\section*{Friedel oscillations from phase shifts, and their thermal damping}

\paragraph{1. The premises.}
A static scatterer sits at the origin of an otherwise homogeneous electron gas. The displaced density $\delta n(r)$ is the number density of electrons with the scatterer minus that without it, summed over both spin directions. Its form at large $r$ is derived from five premises.
\begin{enumerate}
\item[(i)] The electrons are independent and fill an infinite volume. Without the scatterer their energy is $\varepsilon_k=\hbar^2k^2/2m$.
\item[(ii)] Each electron moves in the same real, bounded, spin-independent central potential $V(r)$, which vanishes for $r>a$. This is the total potential, screening included. It is given and is not recomputed from $\delta n$.
\item[(iii)] The potential acts in the partial waves $l\le L$, where $L$ is arbitrary but finite. Remainders are estimated at fixed $V$ and $L$.
\item[(iv)] There is no threshold state: no regular solution of zero energy continues outside the potential as a pure multiple of $r^{-l-1}$.
\item[(v)] States are occupied according to $n_F(\varepsilon)=1/(e^{(\varepsilon-\mu)/k_BT}+1)$, with the same $\mu>0$ and $T$ in the presence and in the absence of the scatterer.
\end{enumerate}
At every temperature, $k_F$ and $v_F$ are defined through the chemical potential:
\begin{equation}
\mu=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m},\qquad \tau=\frac{k_BT}{\mu}.
\label{eq:defs}
\end{equation}

\paragraph{2. From scattering states to a density.}
The eigenstates are bound states and scattering states. With the same normalisation as the plane wave $e^{i\mathbf k\cdot\mathbf r}$, a scattering state is
\begin{equation}
\psi_{\mathbf k}(\mathbf r)=\sum_{l=0}^\infty(2l+1)\,i^l e^{i\delta_l}R_l(k,r)\,P_l(\cos\vartheta),
\label{eq:psi}
\end{equation}
where $\vartheta$ is the angle between $\mathbf k$ and $\mathbf r$ and $P_l$ is a Legendre polynomial. For $r>a$ the real radial function solves the free equation, so it combines the spherical Bessel functions $j_l$ and $y_l$:
\begin{equation}
R_l=\cos\delta_l\,j_l(kr)-\sin\delta_l\,y_l(kr).
\label{eq:outside}
\end{equation}
The convention is $y_0(z)=-\cos z/z$. Then $R_l$ tends to $\sin(kr-l\pi/2+\delta_l)/kr$, which fixes the sign of the phase shift $\delta_l(k)$. For $l>L$, $\delta_l=0$ and $R_l=j_l$.

The occupation depends on $|\mathbf k|$ and not on its direction, so $|\psi_{\mathbf k}|^2$ may be averaged over directions first. The average of $P_lP_{l'}$ is $1/(2l+1)$ for $l=l'$ and zero otherwise. The cross terms therefore drop out and leave $\sum_l(2l+1)R_l^2$; for the plane wave they leave $\sum_l(2l+1)j_l^2=1$. Two spin directions and the measure $d^3k/(2\pi)^3$ supply the factor $2\cdot4\pi k^2/(2\pi)^3=k^2/\pi^2$. Hence $\delta n=\delta n_s+n_b$, with the scattering part
\begin{equation}
\delta n_s(r)=\frac1{\pi^2}\int_0^\infty dk\,k^2\,n_F(\varepsilon_k)\sum_{l=0}^L(2l+1)\left[R_l^2-j_l^2(kr)\right].
\label{eq:density}
\end{equation}
The second part, $n_b$, is the density in bound states. A bounded potential of finite range has finitely many of them, with energies $-\hbar^2\kappa_b^2/2m$, and (iv) ensures $\kappa_b>0$. Each wave function falls off as $e^{-\kappa_br}/r$. Thus $n_b$ decays exponentially and contributes to no order of an expansion in $1/r$.

\paragraph{3. The subtraction can be done before any expansion.}
Introduce the outgoing spherical Hankel function, which is an exponential times a polynomial in $1/z$:
\begin{equation}
\begin{aligned}
h_l(z)&=j_l(z)+iy_l(z)=(-i)^{l+1}\frac{e^{iz}}{z}\,Q_l(z),\\
Q_l(z)&=\sum_{s=0}^l\frac{(l+s)!}{s!\,(l-s)!}\left(\frac{i}{2z}\right)^s .
\end{aligned}
\label{eq:hankel}
\end{equation}
Equation~\eqref{eq:outside} says $R_l=\mathrm{Re}(e^{i\delta_l}h_l)$, while $j_l=\mathrm{Re}\,h_l$. For any complex number $\zeta$, $(\mathrm{Re}\,\zeta)^2=\frac12(|\zeta|^2+\mathrm{Re}\,\zeta^2)$. The moduli of $e^{i\delta_l}h_l$ and $h_l$ are equal and cancel in the difference, so $R_l^2-j_l^2=\frac12\mathrm{Re}[(e^{2i\delta_l}-1)h_l^2]$. Define
\begin{equation}
t_l(k)=\frac{e^{2i\delta_l}-1}{2i}=e^{i\delta_l}\sin\delta_l ,
\label{eq:t}
\end{equation}
which is unchanged when $\pi$ is added to $\delta_l$. Since $\mathrm{Re}(i\zeta)=-\mathrm{Im}\,\zeta$ and $(-i)^{2l+2}=-(-1)^l$,
\begin{equation}
R_l^2-j_l^2=\frac{(-1)^l}{(kr)^2}\,\mathrm{Im}\left[t_l\,Q_l^2(kr)\,e^{2ikr}\right].
\label{eq:difference}
\end{equation}
The alternating sign is the square of the centrifugal phase factor $e^{-il\pi/2}$. Insertion in \eqref{eq:density} gives, for every $r>a$,
\begin{equation}
\begin{aligned}
\delta n_s(r)&=\frac1{\pi^2r^2}\,\mathrm{Im}\int_0^\infty dk\,n_F(\varepsilon_k)\,G(k,r)\,e^{2ikr},\\
G(k,r)&=\sum_{l=0}^L(2l+1)(-1)^l\,t_l(k)\,Q_l^2(kr).
\end{aligned}
\label{eq:G}
\end{equation}

\paragraph{4. Why the backward direction is selected.}
The scattering amplitude is $f(k,\vartheta)=k^{-1}\sum_l(2l+1)t_lP_l(\cos\vartheta)$. At fixed $k>0$ and $r\to\infty$, $Q_l$ tends to $1$. Because $P_l(-1)=(-1)^l$, the function $G$ tends to
\begin{equation}
A(k)=\sum_{l=0}^L(2l+1)(-1)^l\,e^{i\delta_l}\sin\delta_l=k\,f(k,\pi).
\label{eq:A}
\end{equation}
The fate of the other directions can be followed in the far field, $\psi_{\mathbf k}\simeq e^{ikr\cos\vartheta}+fe^{ikr}/r$. There $|\psi_{\mathbf k}|^2-1$ consists of the scattered intensity $|f|^2/r^2$ and the interference term $(2/r)\,\mathrm{Re}[fe^{ikr(1-\cos\vartheta)}]$. Average the latter by integrating by parts in $\cos\vartheta$. The leading contributions come from the two ends, $\vartheta=\pi$ and $\vartheta=0$, and with the total cross section $\sigma=\int|f|^2d\Omega$ one obtains
\begin{equation}
\left\langle|\psi_{\mathbf k}|^2\right\rangle-1=\frac{\mathrm{Im}[f(k,\pi)e^{2ikr}]}{kr^2}-\frac{\mathrm{Im}f(k,0)}{kr^2}+\frac{\sigma}{4\pi r^2}+O(r^{-3}).
\label{eq:optical}
\end{equation}
From \eqref{eq:t}, $\mathrm{Im}\,t_l=|t_l|^2$, and summing over $l$ gives the optical theorem $\mathrm{Im}f(k,0)=k\sigma/4\pi$. The second and third terms cancel: the forward shadow removes as much density as the scattered wave adds. What remains is the standing wave formed by the incident wave and the wave sent straight back.

\paragraph{5. The lower limit contributes no term of its own.}
Replacing $Q_l$ by $1$ requires large $kr$, but at any $r$ the integral \eqref{eq:G} reaches down to $k=0$, where $Q_l^2$ grows as $k^{-2l}$. The behaviour of $t_l$ at small $k$ is therefore needed. Let $\varphi_l$ be the interior radial solution that starts as $r^l$ at the origin. It is an entire function of $k^2$, real for real $k^2$, because $k^2$ enters the radial equation linearly and does not enter the initial condition. Matching its logarithmic derivative to that of \eqref{eq:outside} at $r=a$ gives
\begin{equation}
\tan\delta_l=\frac{k\,j_l'(ka)\,\varphi_l(a)-j_l(ka)\,\varphi_l'(a)}{k\,y_l'(ka)\,\varphi_l(a)-y_l(ka)\,\varphi_l'(a)}
=k^{2l+1}\frac{U_l(k^2)}{W_l(k^2)}.
\label{eq:match}
\end{equation}
The second form, with entire functions $U_l$ and $W_l$ that are real on the real axis, follows because $j_l(z)$ is $z^l$ times an even entire function and $y_l(z)$ is $z^{-l-1}$ times another. The value $W_l(0)$ is proportional to $(l+1)\varphi_l(a)+a\varphi_l'(a)$ at zero energy. It would vanish if the solution continued as $r^{-l-1}$, which (iv) excludes. For real $k\ne0$, $U_l$ and $W_l$ have no common zero, since the Wronskian of $j_l$ and $y_l$ does not vanish. Consequently
\begin{equation}
t_l(k)=\frac{k^{2l+1}U_l}{W_l-ik^{2l+1}U_l}
\label{eq:tcont}
\end{equation}
is analytic along the whole real axis, vanishes at the origin at least as fast as $k^{2l+1}$, and obeys $t_l(-k)=-t_l(k)^*$.

The zero of $t_l$ outweighs the pole of $Q_l^2$. Sorted by powers of $r$, $G$ is therefore a finite sum
\begin{equation}
G(k,r)=\sum_{s=0}^{2L}\frac{g_s(k)}{r^s},\qquad g_0=A,
\label{eq:gs}
\end{equation}
whose coefficients are analytic for all real $k$, including $k=0$. They are also bounded, because $|t_l|\le1$. As $Q_l$ is a polynomial in $i/z$ with real coefficients, each of them inherits the symmetry $g_s(-k)=-g_s(k)^*$.

The product $H(k)=G\,e^{2ikr}$ has the same symmetry, so $\mathrm{Im}\,H(k)=[H(k)+H(-k)]/2i$. The occupation is even in $k$, and \eqref{eq:G} unfolds into
\begin{equation}
\delta n_s(r)=\frac1{2\pi^2i\,r^2}\int_{-\infty}^{\infty}dk\,n_F(\varepsilon_k)\,G(k,r)\,e^{2ikr}.
\label{eq:unfold}
\end{equation}
The point $k=0$ now lies inside the range, and the integrand is smooth there. Integration by parts produces no boundary term at that point.

\paragraph{6. At zero temperature the Fermi edge supplies the expansion.}
For $T=0$ the integral \eqref{eq:unfold} runs from $-k_F$ to $k_F$. For each coefficient $g=g_s$, two integrations by parts give
\begin{equation}
\int_{-k_F}^{k_F}g\,e^{2ikr}dk=\left[\frac{e^{2ikr}}{2ir}\left(g+\frac{ig'}{2r}\right)\right]_{-k_F}^{k_F}-\frac1{4r^2}\int_{-k_F}^{k_F}g''e^{2ikr}dk .
\label{eq:parts}
\end{equation}
A third integration by parts shows that the last term is $O(r^{-3})$. Differentiating the symmetry relation shows that $ig'$ obeys it too. The value of $e^{2ikr}(g+ig'/2r)$ at $-k_F$ is thus minus the complex conjugate of its value at $k_F$, and the difference between the limits is twice the real part at $k_F$. The factors of $i$ in \eqref{eq:unfold} and \eqref{eq:parts} combine to a minus sign. Collecting powers of $r$,
\begin{equation}
\delta n(r)=-\frac1{2\pi^2r^3}\,\mathrm{Re}\left\{\left[A(k_F)+\frac{B(k_F)}{r}\right]e^{2ik_Fr}\right\}+O(r^{-5}),
\label{eq:twoterm}
\end{equation}
where $B=g_1+iA'/2$. From \eqref{eq:hankel}, $Q_l^2=1+il(l+1)/z+\dots$, and from \eqref{eq:t}, $t_l'=\delta_l'e^{2i\delta_l}$, the prime denoting $d/dk$. Therefore
\begin{equation}
B(k)=i\sum_{l=0}^L(2l+1)(-1)^l\left[\frac{l(l+1)}{k}\,t_l+\frac12\,\delta_l'\,e^{2i\delta_l}\right].
\label{eq:B}
\end{equation}
Writing out the real part of the leading term gives the zero-temperature result,
\begin{equation}
\delta n(r)=-\frac1{2\pi^2r^3}\sum_{l=0}^L(2l+1)(-1)^l\sin\delta_l\,\cos(2k_Fr+\delta_l)+O(r^{-4}),
\label{eq:friedel}
\end{equation}
with all phase shifts taken at $k_F$. No expansion in the strength of $V$ has been made.

\paragraph{7. What the formula contains, and where it begins.}
Write $f(k_F,\pi)=|f(k_F,\pi)|e^{i\chi}$. By \eqref{eq:A}, the sum in \eqref{eq:friedel} is a single cosine:
\begin{equation}
\delta n(r)=-\frac{k_F|f(k_F,\pi)|}{2\pi^2r^3}\cos(2k_Fr+\chi)+O(r^{-4}).
\label{eq:back}
\end{equation}
The period $\pi/k_F$ belongs to the gas. The scatterer enters the leading term through one complex number, so two potentials with the same backscattering amplitude at $k_F$ have the same leading tail. Two of the three powers of $1/r$ were already present in \eqref{eq:G}, and the third comes from the sharp edge of the occupation.

The second term of \eqref{eq:twoterm} is small against the envelope of the first when $r\gg|B/A|$. By \eqref{eq:B}, this distance contains the centrifugal lengths $l(l+1)/k_F$ and the slopes $\delta_l'$, so a phase shift that varies rapidly at $k_F$ moves the asymptotic region outward. If $f(k_F,\pi)=0$, the $r^{-3}$ term is absent and the expansion starts with $B$.

\paragraph{8. Temperature is an average over Fermi levels.}
The Fermi function is a superposition of unit steps $\Theta$:
\begin{equation}
n_F(\varepsilon)=\int_{-\infty}^\infty dE\left(-\frac{\partial n_F(E)}{\partial E}\right)\Theta(E-\varepsilon).
\label{eq:steps}
\end{equation}
By (ii) the eigenstates do not depend on $\mu$ or $T$, and the density is linear in their occupations. Let $\delta n_0(r;E)$ be the displaced density at zero temperature with Fermi level $E$, bound states included. With $y=(E-\mu)/k_BT$,
\begin{equation}
\delta n(r)=\int_{-\infty}^\infty dy\,w(y)\,\delta n_0(r;\mu+k_BTy),\qquad w(y)=\frac1{4\cosh^2(y/2)} .
\label{eq:average}
\end{equation}
The weight $w$ is even, has unit integral and satisfies $w\le e^{-|y|}$. For $E>0$, $\delta n_0$ is given at large $r$ by \eqref{eq:friedel} with $k_F$ replaced by $k_E=k_F\sqrt{1+\tau y}$. Across the width of $w$ the phase $2k_Er$ changes by an amount of order $\tau k_Fr$. This identifies the scaling variable, which by $\mu=\hbar v_Fk_F/2$ has the equivalent forms
\begin{equation}
x=\pi\tau k_Fr=\frac{2\pi k_BTr}{\hbar v_F}=\frac r\xi,\qquad \xi=\frac{\hbar v_F}{2\pi k_BT}.
\label{eq:x}
\end{equation}

\paragraph{9. The limit in which the phase may be linearised.}
Let $k_Fr\to\infty$ at fixed $\mu$, with $x$ kept below a fixed bound. Then $\tau=x/\pi k_Fr$ is $O(1/k_Fr)$, and three estimates reduce \eqref{eq:average} to a Fourier integral.

First, consider the levels with $|E-\mu|>\mu/2$. Since the $g_s$ are bounded, \eqref{eq:G} shows that $\delta n_0$ grows no faster than $\sqrt E$, uniformly at large $r$. These levels thus contribute $O(e^{-1/2\tau})$, which vanishes faster than any power of $1/r$ because $1/2\tau=\pi k_Fr/2x$. For the remaining levels, $k_E$ lies in a closed interval on which the derivatives of the $g_s$ are bounded, and \eqref{eq:friedel} holds with a uniform remainder.

Second, on that interval $A(k_E)$ differs from $A(k_F)$ by at most a constant times $\tau|y|$.

Third, the identity $\sqrt{1+u}=1+u/2-(\sqrt{1+u}-1)^2/2$ with $u=\tau y$ splits the phase into
\begin{equation}
2k_Er=2k_Fr+\frac{xy}{\pi}-k_Fr\left(\sqrt{1+\tau y}-1\right)^2 .
\label{eq:phase}
\end{equation}
As $|\sqrt{1+u}-1|\le|u|$, the last term is at most $x^2y^2/\pi^2k_Fr$ in magnitude. Dropping it changes $e^{2ik_Er}$ by no more than that amount.

The moments of $w$ are finite, so the second and third errors remain $O(1/k_Fr)$ after averaging. The range of $y$ can be extended to the whole axis again at the exponentially small cost found in the first estimate. This leaves
\begin{equation}
\begin{aligned}
\delta n(r)&=-\frac1{2\pi^2r^3}\,\mathrm{Re}\left[A(k_F)\,e^{2ik_Fr}\,\Phi(x)\right]+O(r^{-4}),\\
\Phi(x)&=\int_{-\infty}^\infty dy\,w(y)\,e^{ixy/\pi}.
\end{aligned}
\label{eq:Phi}
\end{equation}

\paragraph{10. The origin of the hyperbolic sine.}
Substitute $v=1/(e^y+1)$, so that $dv=-w\,dy$ and $e^y=(1-v)/v$. With $p=x/\pi$ the integral becomes Euler's beta integral, and the reflection formula of the gamma function evaluates it:
\begin{equation}
\Phi=\int_0^1v^{-ip}(1-v)^{ip}\,dv=\Gamma(1-ip)\,\Gamma(1+ip)=\frac{\pi p}{\sinh\pi p}=\frac{x}{\sinh x}.
\label{eq:beta}
\end{equation}
This factor is real and positive. It multiplies the amplitude and leaves the period and phase of the leading term unchanged:
\begin{equation}
\boxed{\;\delta n(r)=-\frac1{2\pi^2r^3}\,\frac{x}{\sinh x}\sum_{l=0}^L(2l+1)(-1)^l\sin\delta_l\,\cos(2k_Fr+\delta_l)+O(r^{-4})\;}
\label{eq:result}
\end{equation}
The result holds under (i)--(v) for $k_Fr\to\infty$ with $x$ bounded. For small $x$ the factor is $1-x^2/6+\dots$, and \eqref{eq:friedel} is recovered. For large $x$ it approaches $2xe^{-x}$, so the envelope of the leading term goes as $e^{-r/\xi}/r^2$. The thermal damping length $\xi$ contains no property of the scatterer. The premises include no inelastic process: the damping is the loss of a common phase among standing waves of different energies.

\paragraph{11. The far tail needs a separate argument.}
At fixed $T$ and $r\to\infty$, $x$ is unbounded, and the remainder in \eqref{eq:result} does not establish an exponential decay. That decay follows from shifting the contour in \eqref{eq:unfold}. By the theory of the Jost function for a bounded potential of finite range, $t_l(k)$ is meromorphic, its poles in the upper half plane lie at the bound states $k=i\kappa_b$, and it tends to zero as $\mathrm{Re}\,k\to\pm\infty$ in any strip $0\le\mathrm{Im}\,k\le\gamma$.

The Fermi function has poles where $\varepsilon_k-\mu$ is an odd multiple of $i\pi k_BT$. In the upper half plane they lie at $k_\nu$ and $-k_\nu^*$, with
\begin{equation}
k_\nu=k_F\sqrt{1+i(2\nu+1)\pi\tau},\qquad \nu=0,1,2,\dots,
\label{eq:poles}
\end{equation}
the root being taken in the first quadrant. The residue of $n_F$ is $-k_BT$ in the variable $\varepsilon$, hence $-mk_BT/\hbar^2k_\nu$ in the variable $k$. The symmetry $H(-k^*)=-H(k)^*$ makes the residues of the integrand at $k_\nu$ and $-k_\nu^*$ complex conjugates of each other.

Move the contour up to $\mathrm{Im}\,k=\gamma$, with $\mathrm{Im}\,k_J<\gamma<\mathrm{Im}\,k_{J+1}$ for some integer $J\ge0$, and suppose that every bound state has $\kappa_b>\gamma$. The Gaussian decay of $n_F$ removes the vertical sides, and on the new line $|e^{2ikr}|=e^{-2\gamma r}$. The residue theorem gives
\begin{equation}
\delta n(r)=-\frac{2mk_BT}{\pi\hbar^2r^2}\,\mathrm{Re}\sum_{\nu=0}^{J}\frac{G(k_\nu,r)}{k_\nu}\,e^{2ik_\nu r}+O\!\left(\frac{e^{-2\gamma r}}{r^2}\right).
\label{eq:residues}
\end{equation}
To first order in $\tau$, $2ik_\nu r=2ik_Fr-(2\nu+1)x$. Setting $G/k_\nu\to A(k_F)/k_F$ then reproduces \eqref{eq:result} term by term, through the series $1/\sinh x=2\sum_{\nu\ge0}e^{-(2\nu+1)x}$.

Provided $A(k_0)\ne0$, the term $\nu=0$ dominates at large $r$ and decays over the length $\xi_*=1/(2\,\mathrm{Im}\,k_0)$. The imaginary part of $k_0^2$ gives $2\,\mathrm{Re}\,k_0\,\mathrm{Im}\,k_0=\pi\tau k_F^2=k_F/\xi$, so
\begin{equation}
\xi_*=\xi\,\frac{\mathrm{Re}\,k_0}{k_F}=\xi\left[\frac{1+\sqrt{1+\pi^2\tau^2}}{2}\right]^{1/2}=\xi\left[1+\frac{\pi^2\tau^2}{8}+O(\tau^4)\right].
\label{eq:xistar}
\end{equation}
Thus $\xi$ is also the decay length of the far tail, up to a relative correction of second order in $\tau$.

\paragraph{12. Illustration: a jellium model for liquid gallium.}
Take $T$ = 400 K. The model has an assumed ion density of 50 nm$^{-3}$, an assumed 3 conduction electrons per ion and an assumed mass $m$ equal to the free-electron mass. The ions are smeared into a uniform background. All numbers below belong to this model and are not data for gallium.

The electron density is $n$ = 150 nm$^{-3}$. Fix the chemical potential by the zero-temperature relation $k_F=(3\pi^2n)^{1/3}$, which gives $k_F$ = 16.4 nm$^{-1}$, $\mu$ = 10.3 eV and $\hbar v_F$ = 1.25 eV\,nm. With $k_BT$ = 34.5 meV, the reduced temperature is $\tau$ = 0.00335. Equation~\eqref{eq:x} yields the thermal damping length
\begin{equation}
\xi=\frac{\hbar v_F}{2\pi k_BT}= 5.78 \ \mathrm{nm}.
\label{eq:number}
\end{equation}
This spans 30.3 periods of length $\pi/k_F$ = 0.191 nm. By \eqref{eq:xistar}, $\xi_*$ exceeds $\xi$ by 13.8 parts per million.

To compare \eqref{eq:result} with the integral from which it came, let the scatterer be a square well of assumed depth $V_0$ = 20 eV and assumed radius $a$ = 0.05 nm, acting in the $s$ wave ($L=0$). The interior solution is proportional to $\sin(Kr)/r$, with $K^2=k^2+K_0^2$ and $K_0^2=2mV_0/\hbar^2$. Matching it to $\sin(kr+\delta_0)/r$ at $r=a$ gives
\begin{equation}
\delta_0(k)=\arctan\left(\frac kK\tan Ka\right)-ka .
\label{eq:well}
\end{equation}
Here $K_0a$ = 1.15 is below $\pi/2$, so the well has neither a bound state nor a threshold state. At the Fermi level $\delta_0$ = 0.477 rad.

Choose the radii $r_M=(2\pi M-\delta_0)/2k_F$ with integer $M$, at which the cosine in \eqref{eq:result} equals one. There the leading term predicts that $\Lambda=-2\pi^2r^3\,\delta n/\sin\delta_0(k_F)$ equals $x/\sinh x$. The last column of the table gives $\Lambda$ from numerical integration of \eqref{eq:density}, with the full Fermi function and the $k$-dependent phase shift \eqref{eq:well}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$M$ & $r_M$ (nm) & $x$ & $x/\sinh x$ & $\Lambda$ \\
\hline
10 & 1.90 & 0.328 & 0.9823 & 0.9804 \\
30 & 5.72 & 0.989 & 0.8539 & 0.8531 \\
60 & 11.5 & 1.980 & 0.5573 & 0.5569 \\
\hline
\end{tabular}
\end{center}
The last two columns agree to within half a percent at all three radii. At $r=\xi$ the leading term retains the fraction $1/\sinh 1$ = 0.851 of its zero-temperature amplitude. It falls to one half at $x$ = 2.18, which in this model at 400 K is a distance of 12.6 nm from the scatterer.

The average over Fermi levels multiplies the leading term by $x/\sinh x$, which the figure shows against $r$ for this model at $T$ = 400 K, where $\xi$ = 5.78 nm. The three values of $\Lambda$ for the square well, obtained without linearising the phase, follow the curve. The factor starts flat and then merges with its large-$x$ form $2xe^{-x}$, which at $r=2\xi$ is too low by only 1.8 percent.

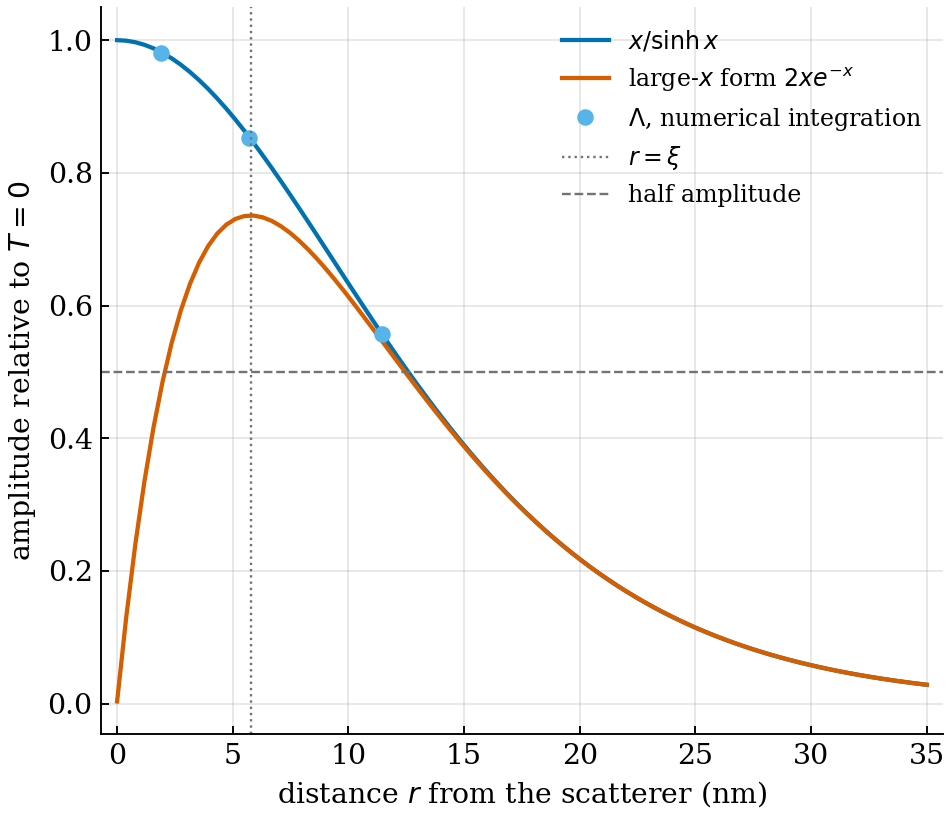

